Roughness of a film smoothed by surface diffusion

THE MODEL

Lecturer: Take a model film of amorphous silicon growing near room temperature on a flat substrate. Let h(x,t) be its height above the steadily rising mean plane, where x is a position on the two-dimensional substrate. The film starts flat, h(x,0) = 0, and obeys

h_t = −K ∇⁴h + η(x,t).

The noise has zero mean and the covariance

⟨η(x,t) η(x′,t′)⟩ = 2D δ²(x−x′) δ(t−t′).

The claim is that the mean square roughness at early times is

W² = D √(t/(8πK)),

so that W grows as t^(1/4), and that the dynamic exponent is z = 4.

Student: Before any roughness, why four derivatives? Diffusion has two.

Lecturer: Diffusion of atoms is driven by a gradient of chemical potential, and the chemical potential here depends on curvature. Give the surface an isotropic energy γ per area and let Ω be the volume per atom. For small slopes the excess chemical potential is μ = −γΩ∇²h. Let the surface current be j = −M∇μ with a constant mobility M. Conservation of volume gives h_t = −Ω∇·j = ΩM∇²μ = −MγΩ²∇⁴h. Hence K = MγΩ², and two derivatives come from the curvature, two from the diffusion.

Student: And where does D come from? It looks like a number you can tune.

Lecturer: Let atoms arrive independently along the substrate normal, with a mean flux F per substrate area, and let each stick where it lands. The height is a single-valued function of x, so a vertical beam reaches every point and no part shadows another. The number of atoms landing in a given area and time is a Poisson variable, whose variance equals its mean. Each atom adds a volume Ω, so the covariance of the deposition rate has strength Ω²F. With the growth rate v = ΩF,

2D = Ω²F = Ωv, or D = Ωv/2.

Student: So if I call the whole covariance strength D′, I get a different formula.

Lecturer: You get the same roughness written differently. With D′ = 2D the law reads W² = (D′/2) √(t/(8πK)). The convention here is 2D in the covariance.

FIRST DERIVATION: ADDING UP THE WAVES

Lecturer: Put the film on a square of side L with periodic edges. Expand

h(x,t) = (1/L) Σ a_q(t) exp(iq·x), q = (2π/L)(n₁,n₂),

with integers n₁ and n₂. On each wave ∇⁴ acts as multiplication by q⁴, where q also denotes the length of the wave vector. So each amplitude obeys its own equation,

da_q/dt = −Kq⁴ a_q + η_q.

The noise amplitude is η_q = (1/L)∫η exp(−iq·x) d²x. Inserting the covariance of η gives ⟨η_q(s) η_q*(s′)⟩ = 2D δ(s−s′).

Student: One amplitude is driven by noise and damped. Why doesn't its average just vanish?

Lecturer: Its average does vanish; its mean square does not. Starting from a_q(0) = 0,

a_q(t) = ∫₀ᵗ exp[−Kq⁴(t−s)] η_q(s) ds.

Square it and use the delta function to remove one of the two time integrals:

⟨|a_q|²⟩ = 2D ∫₀ᵗ exp[−2Kq⁴(t−s)] ds
= D [1 − exp(−2Kq⁴t)]/(Kq⁴).

Define W² as the expected spatial variance of the height, measured from the spatial mean of the same square. By Parseval's theorem,

W² = (1/L²) Σ′ ⟨|a_q|²⟩,

where the prime leaves out q = 0, because that wave is the spatial mean.

Student: "Early" needs a clock. Early compared with what?

Lecturer: With L⁴/K. Measure wave vectors in units of 1/(Kt)^(1/4), so that p = q(Kt)^(1/4). Neighbouring values of each component of p are separated by δ = 2π(Kt)^(1/4)/L. The sum becomes

W² = D √(t/K) · (1/(4π²)) Σ′ δ² f(p), f(p) = [1 − exp(−2p⁴)]/p⁴.

Early means Kt/L⁴ → 0, which makes δ → 0.

Student: At p = 0 you divide by zero, and the sum skips that very point. I don't trust the limit.

Lecturer: Expand the exponential: f(p) → 2 as p → 0. The function is therefore finite at the origin, and the skipped cell contributes 2δ², which vanishes with δ. At large p, f falls as 1/p⁴, which is integrable over a plane. Since f is continuous and decreases with p, the sum tends to the integral:

W² = D √(t/K) · (1/(2π)) ∫₀^∞ p f(p) dp.

Set u = p², so p dp = du/2:

W² = D √(t/K) · (1/(4π)) ∫₀^∞ [1 − exp(−2u²)]/u² du.

Integrate by parts. The boundary term −[1 − exp(−2u²)]/u vanishes at both ends, and what remains is

∫₀^∞ 4 exp(−2u²) du = √(2π).

Since √(2π)/(4π) = 1/√(8π), the result is

W² = D √(t/(8πK)).

Student: That gives the power of t. You still owe me z = 4.

Lecturer: Return to finite L and write q = 2πn/L, with n = √(n₁² + n₂²). Without taking any limit,

W² = (DL²/K) Φ(Kt/L⁴),
Φ(τ) = Σ′ [1 − exp(−2(2π)⁴n⁴τ)]/((2π)⁴n⁴).

Time enters through Kt/L⁴ alone. The time at which a film of size L leaves the early regime therefore scales as L⁴/K, and the exponent of L in that time is z = 4.

Student: What happens after that time? Does it keep roughening?

Lecturer: For t → ∞ each exponential vanishes and Φ tends to Σ′ 1/((2π)⁴n⁴). This sum converges, because the number of lattice points at distance n grows like n dn and ∫ n⁻³ dn converges at large n. The roughness saturates at a value proportional to L. With W ∝ L at late times and z = 4, the early exponent must be 1/4 for the two regimes to share one scaling function, which agrees with the direct integral.

SECOND DERIVATION: ADDING UP THE ATOMS

Student: I could have made the same factor error in the noise and in the integral. Show me something that doesn't sum over waves.

Lecturer: Then follow individual atoms on an infinite plane. An atom landing at time t_i and point x_i adds a spike of volume Ω. Surface diffusion spreads it into a relief ΩG(x−x_i, t−t_i), where G solves G_t = −K∇⁴G and starts as a delta function. The equation is linear, so the reliefs add:

total height = Ω Σ_i G(x−x_i, t−t_i).

The arrivals form a Poisson process. Campbell's theorem gives the variance of such a sum as the flux times the integral of the squared contribution. With the age s = t−t_i,

W² = Ω²F ∫₀ᵗ ds ∫ G(x,s)² d²x = 2D ∫₀ᵗ ds ∫ G(x,s)² d²x.

Student: Here W² is the variance at one point over many films. Before, it was the variance across one film, then averaged. Those are different quantities.

Lecturer: On a finite square they differ by the variance of the spatial mean. The mean height changes through the number of atoms received, so its variance is Ω²Ft/L² = 2Dt/L². At fixed t this vanishes as L → ∞, and the two definitions meet.

Student: Then picture G for me. A spreading mound, like a drop of ink?

Lecturer: A mound with depressions around it. Look at its second moment. Two integrations by parts for each Laplacian give

d/dt ∫|x|²G d²x = −K ∫ G ∇⁴|x|² d²x = 0,

because ∇²|x|² = 4 and the Laplacian of a constant is zero. The second moment starts at zero and stays there. A function that is nowhere negative and has unit volume spread over a finite width would have a positive second moment, so G must be negative somewhere.

Student: Negative height from adding an atom? Doesn't that spoil the variance?

Lecturer: The depressions are relative to the surrounding surface, from which atoms have moved. The variance contains G², so Campbell's theorem needs no positive G.

Now for the space integral. Evolving for a time s and then again for s is the same as evolving for 2s. In terms of G,

∫ G(x−y,s) G(y,s) d²y = G(x,2s).

Set x = 0 and use G(−y,s) = G(y,s):

∫ G(y,s)² d²y = G(0,2s).

So the whole problem is the height of one relief at its own centre.

Student: And for that height you'll go back to waves.

Lecturer: No, to ordinary heat flow. In the plane, the operator exp(σ∇²) spreads a spike into a Gaussian whose central height is 1/(4πσ). This holds for complex σ with positive real part, by analytic continuation. What we need is exp(−a∇⁴) with a = Kτ, where τ is the age of the relief. Build it as a weighted average of heat flows. For any real λ,

∫ w(s) exp(−isλ) ds = exp(−aλ²), w(s) = exp[−s²/(4a)]/√(4πa),

with s running from −∞ to ∞; here s is an integration variable and no longer an age. Put the operator −∇² in place of λ and add a small amount ε > 0 of ordinary smoothing:

exp(ε∇² − a∇⁴) = ∫ w(s) exp[(ε + is)∇²] ds.

The central height of the right-hand side is

∫ w(s)/[4π(ε + is)] ds = (1/(4π)) ∫ w(s) ε/(ε² + s²) ds.

The imaginary part dropped out because it is odd in s, while w is even.

Student: As ε goes to zero the integrand goes to zero for every s except s = 0. So the answer is zero?

Lecturer: Its height at s = 0 grows as 1/ε while its width shrinks as ε. Put s = εy:

(1/(4π)) ∫ w(εy)/(1 + y²) dy → (1/(4π)) · w(0) · π = w(0)/4.

With w(0) = 1/√(4πa), the central height is

G(0,τ) = 1/(8√(πKτ)).

Insert τ = 2s, where s is the age again:

W² = 2D ∫₀ᵗ ds/(8√(2πKs))
= (D/4) · 2√t/√(2πK)
= D √(t/(8πK)).

Student: The same prefactor. Does this route know about z as well?

Lecturer: Stretch lengths by a factor b and times by b⁴. The equation for G keeps its form, and unit volume requires

G(x,τ) = (Kτ)^(−1/2) g(x/(Kτ)^(1/4)).

The lateral scale of each relief grows as (Kτ)^(1/4). Covering a distance L therefore takes a time proportional to L⁴/K, so z = 4.

NUMBERS FOR THE MODEL FILM

Student: Put numbers in. I want to see whether your "early" and "small slope" survive.

Lecturer: Choose a growth rate v = 0.1 nm/s, a deposition time t = 100 s and a periodic square of side L = 100 nm. Assume an atomic volume Ω = 0.02 nm³ and a smoothing coefficient K = 1 nm⁴/s. These last two are model parameters, so the results belong to the model. The mean thickness is vt = 10 nm. Then

D = Ωv/2 = 0.00100 nm⁴/s,
(Kt)^(1/4) = 3.16 nm,
W = 0.0447 nm.

Student: Your square is finite, and you used the infinite-plane law.

Lecturer: Compare the growth rates. Differentiating the sum over waves gives

dW²/dt = (2D/L²) Σ′ exp(−2Kq⁴t),

and the infinite-plane law gives W²/(2t). Here Kt/L⁴ = 1.00 × 10⁻⁶. Direct summation gives 0.980 times the infinite-plane rate. Restoring the omitted wave q = 0 brings the ratio to 1 with a difference below 10⁻⁶, so the missing share is that of the spatial mean.

The roughness of each square first stays close to the infinite-plane law and then levels off, later and at a higher value for a larger square. The curves show W against the deposition time t from the full sum over waves for L = 25, 50 and 100 nm, beside the infinite-plane law, with v = 0.1 nm/s, Ω = 0.02 nm³ and K = 1 nm⁴/s held fixed. The time of levelling off grows as L⁴, which is z = 4, and the final roughness grows as L.

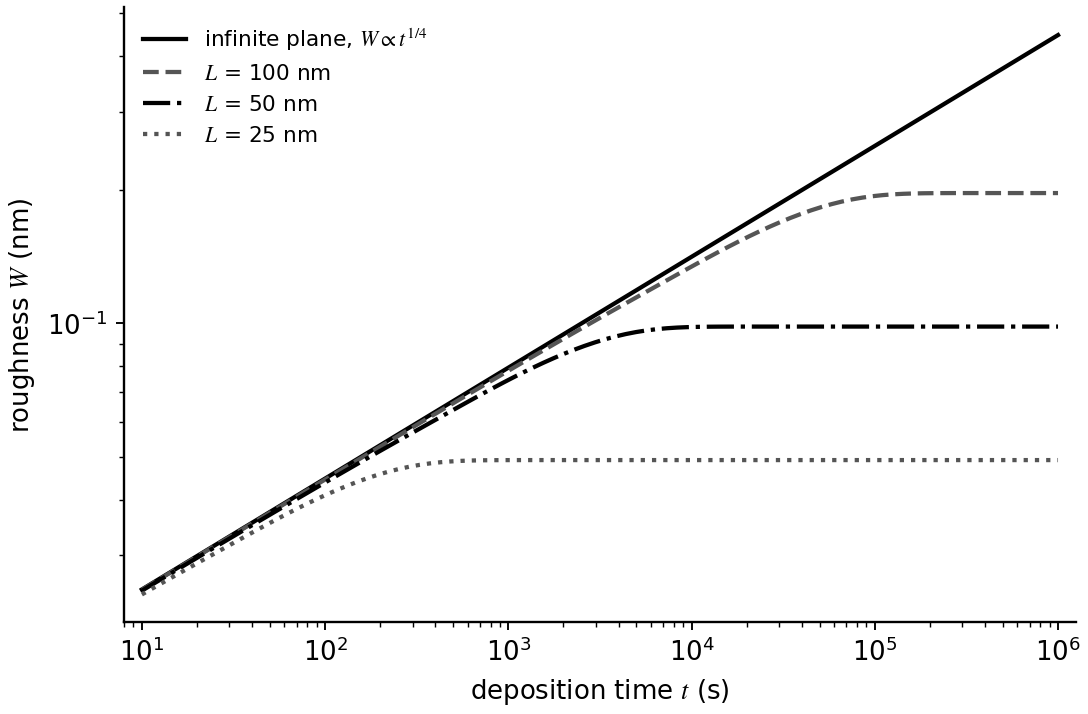

Student: The integral also runs to infinite q. There are no ripples shorter than an atom.

Lecturer: Bound what they contribute. Cut the waves at Λ = π/Ω^(1/3). Since 1 − exp(−2Kq⁴t) < 1, the discarded part of W² is less than

(1/(2π)) ∫_Λ^∞ D/(Kq³) dq = D/(4πKΛ²).

Divided by W², this bound is 0.030 percent.

Student: And the slopes? The height can be tiny while the surface is steep.

Lecturer: The mean square slope carries an extra q². With the same cutoff and y = 2Kq⁴t,

⟨|∇h|²⟩ = (D/(8πK)) ∫₀^Y [1 − exp(−y)]/y dy, Y = 2KtΛ⁴.

The integrand is at most 1 below y = 1 and at most 1/y above it. For Y > 1 the integral is therefore at most 1 + ln Y. The resulting upper bound on the root mean square slope is 0.025, which is consistent with the small-slope premise.

Student: Suppose I want the same thickness but deposit faster. I spend less time roughening, so the film should be smoother.

Lecturer: The time shrinks, but D rises with v. Put t = H/v, where H is the fixed thickness:

W² = (Ω/2) √(vH/(8πK)).

At fixed K and H, W grows as v^(1/4). Faster deposition gives a rougher film in this model, because each layer has less time to smooth. At fixed v, doubling W takes 16 times the thickness.

WHAT EACH ROUTE ASSUMES

Student: Then let me separate the premises. What do both routes need?

Lecturer: A flat start, small slopes, a constant K, and no smoothing process besides surface diffusion. Both also need deposition noise uncorrelated in space and time, no shadowing, and no random noise in the surface current itself.

Student: And the first route alone?

Lecturer: It assumes a periodic square, on which the waves decouple, and the limit Kt/L⁴ → 0. Of the noise it uses the zero mean and the covariance 2D. It does not need Poisson arrivals; they enter when D is identified with Ωv/2.

Student: And the second?

Lecturer: It assumes an infinite plane from the start, independent Poisson arrivals, and the same volume Ω for every atom. It uses linearity to add the reliefs, and the known heat kernel of the plane to find their central height. Under these premises both routes give W² = D √(t/(8πK)), W ∝ t^(1/4) and z = 4.